One delta well, and a pair of them: derivative jump, bound states, transmission

PREMISES AND CONVENTIONS

A particle of mass m moves on the x axis. Its stationary states obey

−(ħ²/2m) ψ″(x) + V(x) ψ(x) = E ψ(x), with V(x) = −g δ(x). (1)

The strength g is real and nonzero, and has the dimension energy × length. Positive g means attraction, negative g repulsion. Three further premises are used:

• ψ is continuous everywhere.
• Away from a delta, ψ is twice differentiable and obeys the free equation. At a delta its one-sided derivatives exist.
• |ψ|² is a probability density, so a bound state is a nonzero ψ with finite ∫|ψ|² dx.

The strength enters through the inverse length q = mg/ħ², which has the sign of g.

STEP 1. THE DERIVATIVE JUMP

Predict: if equation (1) is integrated from −ε to ε and ε shrinks to zero, which terms survive?

Integration gives

−(ħ²/2m) [ψ′(ε) − ψ′(−ε)] − g ψ(0) = E ∫ ψ dx, taken from −ε to ε.

The right side has magnitude at most 2ε|E| max|ψ|. Since ψ is continuous, this bound tends to zero with ε. The other two terms survive:

ψ′(0+) − ψ′(0−) = −(2mg/ħ²) ψ(0) = −2q ψ(0). (2)

The derivation used V only near x = 0, so the same rule holds at each delta of a separated pair, with ψ taken at that delta.

STEP 2. THE BOUND STATE OF ONE WELL

First take E ≥ 0. On each side of the origin the free solutions are sinusoids (E > 0) or straight lines (E = 0). None has a finite integral of |ψ|² over a half-line unless it vanishes there. Then ψ = 0 on both sides and, by continuity, everywhere. A bound state therefore needs E < 0.

Define κ = √(−2mE)/ħ > 0. The free equation becomes ψ″ = κ²ψ, with solutions e^(κx) and e^(−κx). Finite total probability removes the growing one on each side, and continuity makes the two amplitudes equal:

ψ(x) = A e^(−κ|x|), A ≠ 0.

Predict: what does the jump rule now demand of κ, and what happens if g is negative?

The slopes are ψ′(0+) = −κA and ψ′(0−) = +κA. Rule (2) gives −2κA = −2qA, hence κ = q. Since κ > 0, this requires g > 0. An attractive delta thus has one bound state and a repulsive delta has none. The energy is

E₁ = −ħ²q²/(2m) = −mg²/(2ħ²). (3)

The total probability is 2|A|² ∫ e^(−2qx) dx from 0 to ∞, which equals |A|²/q. Setting it to 1 gives ψ(x) = √q e^(−q|x|), up to a constant phase.

STEP 3. TRANSMISSION

Now let E > 0 and k = √(2mE)/ħ. With the time factor e^(−iEt/ħ), e^(ikx) travels to the right. For a wave arriving from the left,

ψ = e^(ikx) + r e^(−ikx) for x < 0,
ψ = t e^(ikx) for x > 0.

Predict: write the two conditions at x = 0 before reading on.

Continuity: 1 + r = t.
Jump: ikt − ik(1 − r) = −2qt.

Insert r = t − 1 into the second condition. Its left side becomes ikt − ik(2 − t) = 2ik(t − 1). Therefore 2ik(t − 1) = −2qt, and

t = ik/(ik + q), r = t − 1 = −q/(ik + q).

The probability current is j = (ħ/m) Im(ψ* ψ′). The incident wave carries ħk/m and the transmitted wave carries (ħk/m)|t|². The transmission probability is their ratio:

T = |t|² = k²/(k² + q²) = 1/(1 + q²/k²).

Substituting q² = m²g²/ħ⁴ and k² = 2mE/ħ² gives

T = 1/(1 + mg²/(2ħ²E)). (4)

Because g appears squared, a well and a barrier of equal |g| transmit equally. The reflection probability is |r|² = q²/(k² + q²), so |r|² + T = 1.

STEP 4. TWO WELLS

Place two equal attractive deltas at x = ±d/2:

V(x) = −g [δ(x − d/2) + δ(x + d/2)], g > 0, d > 0.

Bound states again need E < 0. For E ≥ 0, finite probability forces ψ = 0 beyond both wells. Then ψ vanishes at each well, the jump there is zero, and ψ′ just inside is zero too. The free equation with zero value and zero slope gives ψ = 0 between the wells as well.

Since V(x) = V(−x), if ψ(x) is a solution, so is ψ(−x) at the same energy. Their sum is even and their difference is odd, so every bound state can be built from even and odd ones.

Predict: which hyperbolic function describes each type between the wells?

Even states have ψ = B cosh(κx) for |x| < d/2, and odd states have ψ = B sinh(κx). For x > d/2 both decay as e^(−κ(x − d/2)), multiplied by the value of ψ at the well. The jump rule at x = d/2, divided by that nonzero value, gives

even: −κ − κ tanh(κd/2) = −2q,
odd: −κ − κ coth(κd/2) = −2q.

Symmetry makes the condition at x = −d/2 equivalent. Now use

1 + tanh(u/2) = 2/(1 + e^(−u)),
1 + coth(u/2) = 2/(1 − e^(−u)).

With u = κd and λ = qd = mgd/ħ², the conditions become

even: u = λ(1 + e^(−u)), (5)
odd: u = λ(1 − e^(−u)). (6)

STEP 5. WHEN DOES THE ODD STATE EXIST?

For the even condition, consider F(u) = u − λ(1 + e^(−u)). It starts at F(0) = −2λ < 0, has slope 1 + λe^(−u) > 0 and grows without bound. It has one positive root for every λ > 0, so one even bound state exists at every separation.

Predict: equation (6) is satisfied by u = 0, which is not a bound state. What must the slope at u = 0 be for another root to appear?

Consider G(u) = λ(1 − e^(−u)) − u. Here G(0) = 0 and G′(u) = λe^(−u) − 1.

• If λ ≤ 1, then G′(u) < 0 for every u > 0. G stays below zero and there is no odd bound state.
• If λ > 1, G rises from zero until u = ln λ, then falls steadily to −∞. It crosses zero once at positive u, giving one odd bound state.

The condition for an odd bound state is therefore

mgd/ħ² > 1, or equivalently d > ħ²/(mg). (7)

Let u₊ and u₋ be the positive roots of (5) and (6). The energies are

E± = −ħ²u±²/(2md²). (8)

Equations (5) and (6) imply u₋ < λ < u₊. Since E₁ = −ħ²λ²/(2md²), the energies are ordered as E₊ < E₁ < E₋ whenever the odd state exists.

NUMERICAL ILLUSTRATION: A DOUBLE-DELTA MODEL OF H₂⁺

One electron moves on a line, and two fixed protons are represented by equal delta wells. The assumed strength is g = 1.44 eV nm per well and the assumed separation is d = 0.1 nm. The energies below are those of the electron in this model; proton–proton repulsion is not included.

Predict: does the model bind an odd state? Compare d with ħ²/(mg) first.

The threshold separation is ħ²/(mg) = 0.0529 nm, and λ = 1.89. Since λ > 1, both states exist. Solving (5) and (6), then using (3) and (8), gives:

One well alone: E₁ = −13.6 eV
Pair, even state: u₊ = 2.12, E₊ = −17.1 eV
Pair, odd state: u₋ = 1.44, E₋ = −7.94 eV

The odd state lies 9.14 eV above the even one. At the midpoint the even state has nonzero probability density, because cosh 0 = 1. The odd state has zero density there, because sinh 0 = 0.

How do the two energies change as the wells are moved apart? The plot shows E₊ and E₋ against d at fixed g = 1.44 eV nm; to the left of the threshold at 0.0529 nm there is no odd bound state, and its curve is simply drawn at zero energy. Beyond the threshold the odd level drops below zero, while the even level rises, and both approach the one-well energy E₁ from opposite sides.

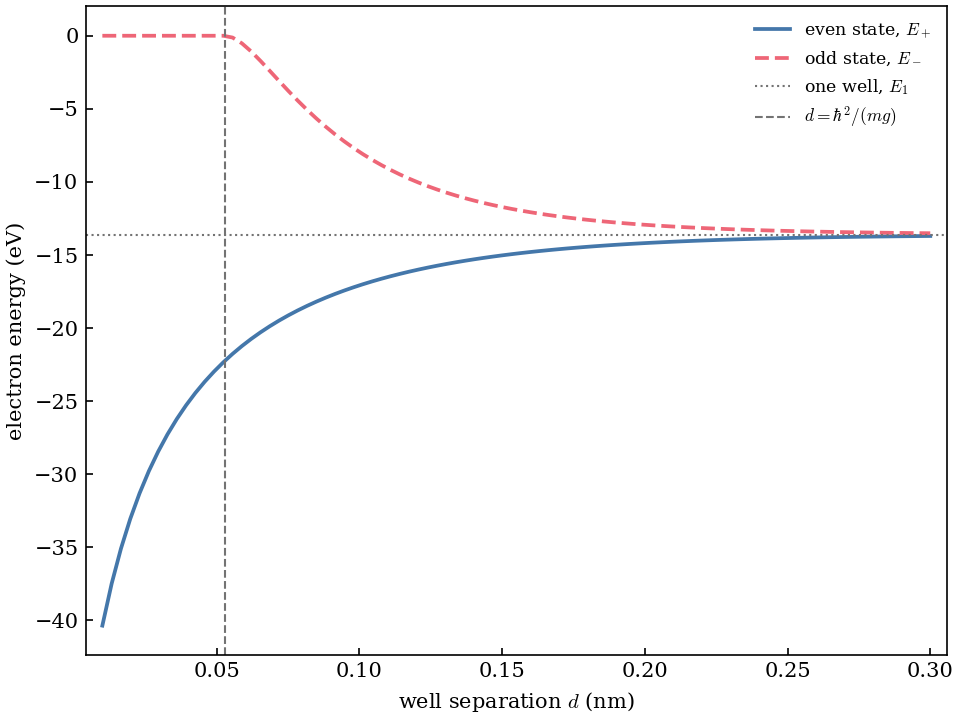

For transmission, remove one well and send in an electron with kinetic energy 10 eV. Equation (4) gives T = 0.424. Reversing the sign of g leaves this probability unchanged, but removes the bound state at E₁.